## Restoring the programming current after cooling

A flash cell programs by Fowler–Nordheim tunnelling through 8 nm of silicon dioxide at an oxide field $F$ of 1 V/nm (10 MV/cm). It is cooled from 300 K to the limit $T\to0$. What control-gate increment $\Delta V$ restores the starting current, and how does $\Delta V$ respond if the starting temperature, the field or the oxide thickness is changed alone?

### Model

The emitter is degenerate. Its barrier $\phi$, measured as an energy from the Fermi level, is fixed, as are the silicon band bending and the stored charge. The barrier is triangular, without image lowering. With oxide mass $m$ and elementary charge $q>0$, the WKB exponent at the Fermi level is $-B/F$, where

$$B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.$$

At energy $E$ from the Fermi level, the exponent is $-(B/F)(1-E/\phi)^{3/2}$. Its linear term is $cE$, with

$$c=\frac{3B}{2\phi F}=\frac{2\sqrt{2m\phi}}{\hbar qF}.$$

Take the current per unit energy as proportional to $e^{cE}$ times the Fermi function, with the filled band extended to $-\infty$. Then

$$\frac{J(F,T)}{J(F,0)}=\int_{-\infty}^{\infty}\frac{c\,e^{cE}\,dE}{1+e^{E/kT}}=\frac{x}{\sin x},\qquad x=\pi ckT<\pi .$$

With $J(F,0)=AF^2e^{-B/F}$ and constant $A$,

$$\frac{d\ln J(F,0)}{dF}=\frac{B+2F}{F^2}.$$

Cooling lowers $\ln J$ by $\ln(x/\sin x)$. The field must recover this amount. An increment $\Delta V$ changes the oxide voltage by $\alpha\,\Delta V=d\,\Delta F$, where $d$ is the oxide thickness and $\alpha$ the gate coupling. To first order in $\Delta F$,

$$\boxed{\Delta V=\frac{d}{\alpha}\,\frac{F^2}{B+2F}\,\ln\frac{x}{\sin x}}$$

### Prediction by reasoning

The product formula for the sine gives

$$\ln\frac{x}{\sin x}=\sum_{n=1}^{\infty}\frac{\zeta(2n)}{n}\left(\frac{x}{\pi}\right)^{2n},$$

whose terms are all positive. In each case below, the current to be restored is the one at the changed starting condition.

- **Starting temperature raised to 400 K.** Since $x\propto T$, the first term grows as $T^2$ and the others grow faster. $\Delta V$ rises by a factor above 1.78.
- **Field lowered to 0.8 V/nm.** Since $x\propto1/F$, the product $F^2x^{2n}$ varies as $F^{2-2n}$. The first term is unchanged, the others grow, and the denominator $B+2F$ shrinks. $\Delta V$ therefore rises, by a factor above 1.02.
- **Oxide thickened to 10 nm at the same field.** With $\alpha$ held fixed, $B$, $F$ and $x$ are also unchanged, so $\Delta V$ rises by the factor 1.25.

### Calculation

Assume $\phi$ = 3.2 eV, $m$ = 0.4 free-electron masses and $\alpha$ = 0.6. Then $B$ = 24.7 V/nm. The last column solves $J(F+\Delta F,0)=J(F,T)$ without linearising in $\Delta F$.

| Case | $x$ | $\Delta V$, formula (V) | Ratio to base | $\Delta V$, full solution (V) |
|---|---|---|---|---|
| Base | 0.941 | 0.0760 | 1 | 0.0764 |
| 400 K start | 1.26 | 0.139 | 1.82 | 0.140 |
| 0.8 V/nm | 1.18 | 0.0786 | 1.03 | 0.0792 |
| 10 nm oxide | 0.941 | 0.0950 | 1.25 | 0.0955 |

All three changes raise $\Delta V$, as predicted. Lowering the field has the smallest effect of the three: the larger fractional loss of current on cooling is nearly offset by the steeper dependence of $\ln J$ on field. These values belong to the model with its assumed parameters.

The curves for the two fields at 8 nm nearly coincide at low starting temperature and separate as it rises, while the curve for the thicker oxide stays above both. Plotted is $\Delta V$ from the boxed formula against the starting temperature, with $\phi$ = 3.2 eV, $m$ = 0.4 free-electron masses and $\alpha$ = 0.6 held fixed.

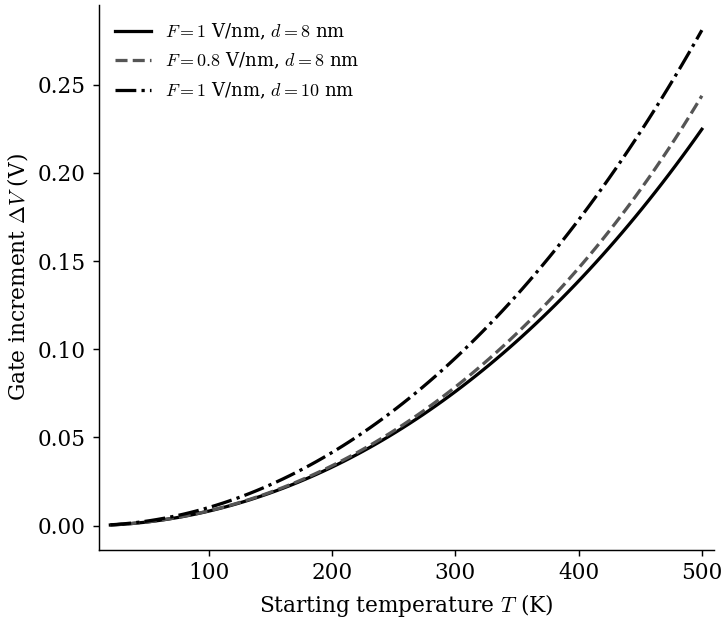

